Q: How much does "white" threshold variation matter in the mismatch law for a short-channel pair?

I am budgeting the offset of a differential pair in a 180 nm node process. The two transistors are equal, with gate width W = 10 μm and length L = 180 nm. They sit side by side along the length direction, centres D = 2 μm apart. I use

    Var(ΔV) = A²/(W L) + S² D²

for the threshold difference ΔV, with assumed coefficients A = 5 mV·μm and S = 0.004 mV/μm. The derivation treats the local variation as white noise, uncorrelated from point to point. Where exactly is that used, and what changes if neighbouring points are correlated over a few tens of nanometres?

A: It is used twice: once inside each gate and once between the gates. For your pair the first use matters. A finite correlation length ξ lowers the area term by the fraction (ξ/√π)(1/W + 1/L), to first order in ξ. With an assumed ξ = 20 nm that is 6.38 % of the area term.

Where whiteness enters

Take the threshold of a transistor to be the average of a local threshold over its W × L gate. The local threshold is a constant, plus a short-range random part q(x,y) with zero mean, plus a linear gradient. Let x run along L, and let the gradient component g along x be random from wafer to wafer, with zero mean, variance S², and no correlation with q.

The average of a linear function over a rectangle is its value at the centre, so the gradient contributes g D to the difference. Writing q₁ and q₂ for the two gate averages of q,

    Var(ΔV) = 2 Var(q₁) − 2 Cov(q₁,q₂) + S² D².

White noise means that the covariance of q at two points is K δ(x−x′) δ(y−y′). Then:

1. In Var(q₁), integrating over the second point gives K for every first point in the gate. Integrating over the first point and dividing by (W L)² leaves K/(W L).

2. Cov(q₁,q₂) vanishes, because the gates do not overlap.

With K = A²/2, this is your formula.

Letting neighbours be correlated

Replace the delta functions by a Gaussian covariance that depends on the offsets u = x−x′ and v = y−y′:

    C(u,v) = K/(πξ²) · exp[−(u²+v²)/ξ²].

Its integral over the plane is still K, so A keeps its meaning as ξ changes, and ξ → 0 restores white noise. The length ξ is the offset at which the covariance has fallen to 1/e of its peak.

The Gaussian factorises, so Var(q₁) = K/(W L) · F(L/ξ) · F(W/ξ). Along x, offsets +u and −u each occur with weight L−u, which gives

    F(L/ξ) = 2/(ξ√π) · ∫₀ᴸ (1 − u/L) exp(−u²/ξ²) du
           = erf(L/ξ) − ξ/(L√π) · [1 − exp(−L²/ξ²)].

For L much larger than ξ, erf(L/ξ) tends to 1 and the exponential vanishes faster than any power of ξ/L. What remains is

    F(L/ξ) ≈ 1 − ℓ/L,   with ℓ = ξ/√π.

The same holds for W. Multiplying the two factors and keeping the first power of ξ,

    Var(ΔV) ≈ A²/(W L) · [1 − ℓ/L − ℓ/W] + S² D².

The second use of whiteness adds nothing at this order if the gap D−L is also much larger than ξ. Every offset between the two gates is at least D−L, so the correlation between them reduces the bracket by at most ½ erfc((D−L)/ξ). For your geometry and the assumed ξ, this bound is less than a millionth of the correction just found.

Why the sign is negative

A point deep inside the gate has all its correlated neighbours inside too, and contributes the full K. A point at distance s from a long straight edge is missing the fraction ½ erfc(s/ξ) of that covariance, because those neighbours lie outside. Integrating the missing fraction over s from 0 to ∞ gives ξ/(2√π) = ℓ/2 per edge. Two opposite edges make ℓ, out of a total length L: the term −ℓ/L.

To the same order you can write the area term as A²/[(W+ℓ)(L+ℓ)]. The gate averages as if each side were longer by ℓ.

Your pair

These numbers belong to the model with the assumed A, S and ξ:

    edge length ℓ:                     11.3 nm
    ℓ/L:                               6.27 %
    ℓ/W:                               0.113 %
    area term, white noise:            13.9 mV²
    first correction to it:            −0.886 mV²
    gradient term S² D²:               6.40 × 10⁻⁵ mV²
    standard deviation, white noise:   3.727 mV
    standard deviation, corrected:     3.606 mV

The standard deviation drops by 3.24 %. Nearly all of that comes from the short side L. The next term in the product of the two factors is +ℓ²/(W L), a fraction 7.1 × 10⁻⁵ of the area term.

Compare the correction with the gradient term: at your spacing, the piece left out by the white-noise assumption is larger than the distance term you kept. They have opposite signs and cancel at

    D* = (A/S) · √[ℓ(1/L + 1/W)/(W L)] = 235 μm.

Below that separation, the corrected variance is less than A²/(W L) alone.

What this does to a fitted A

For the short pair by itself, the correction makes the white-noise budget pessimistic. The error changes direction if you obtain A from short devices and then apply it to long ones.

Suppose you remove the gradient term from the variance of your pair and fit the rest with A²/(W L). The model returns an apparent coefficient

    A_fit = A · √[F(L/ξ) F(W/ξ)] = 4.84 mV·μm,

below the A you started with. Now use it for a pair with the same W and a length of 1 μm. The predicted standard deviation of the area part is 1.530 mV, while the model gives 1.571 mV. The prediction is low by 2.63 %, so an offset budget built this way is optimistic.

A check on your own data follows from the formula. At fixed W, subtract the gradient term and multiply the remaining variance by W L. White noise gives a constant. The correlated model gives, to first order,

    A² (1 − ℓ/W) − A² ℓ/L,

a straight line in 1/L with slope −A²ℓ. If I and m are the intercept and slope, then ℓ = −m/(I − m/W) and A² = I − m/W. From ℓ you get ξ = ℓ√π, which replaces my assumed value. This reading requires the same K and ξ for every length in the fit, and lengths and widths much larger than ξ.

The downward slope against 1/L steepens as ξ grows, while the white-noise line stays level. The curves show the area term multiplied by W L, calculated with the full factors F for W = 10 μm and A = 5 mV·μm. The vertical line marks your gate length, L = 180 nm.

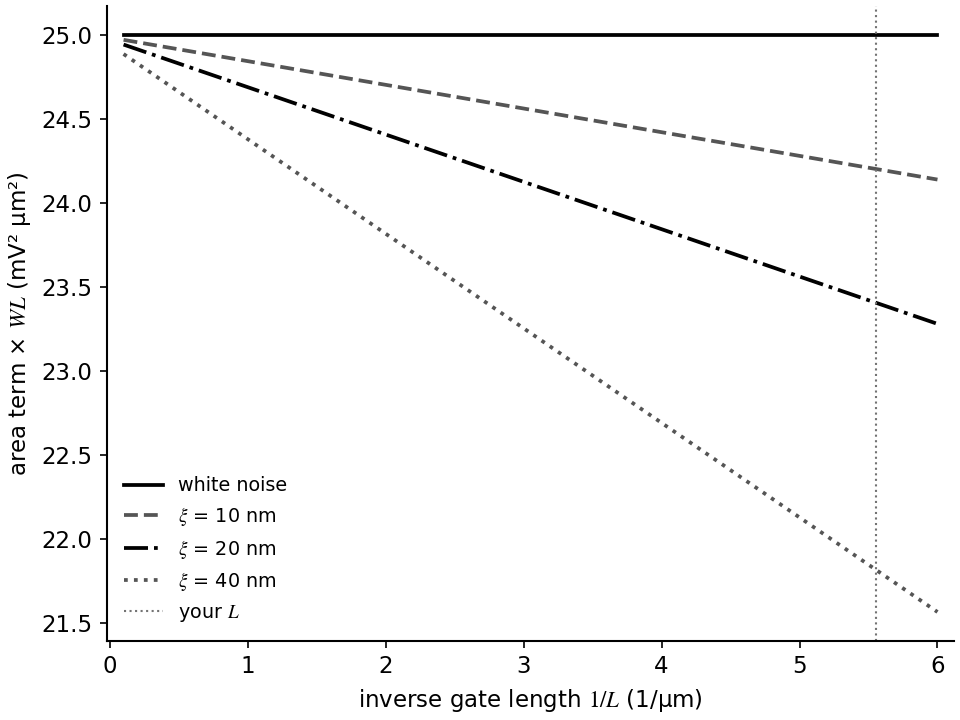

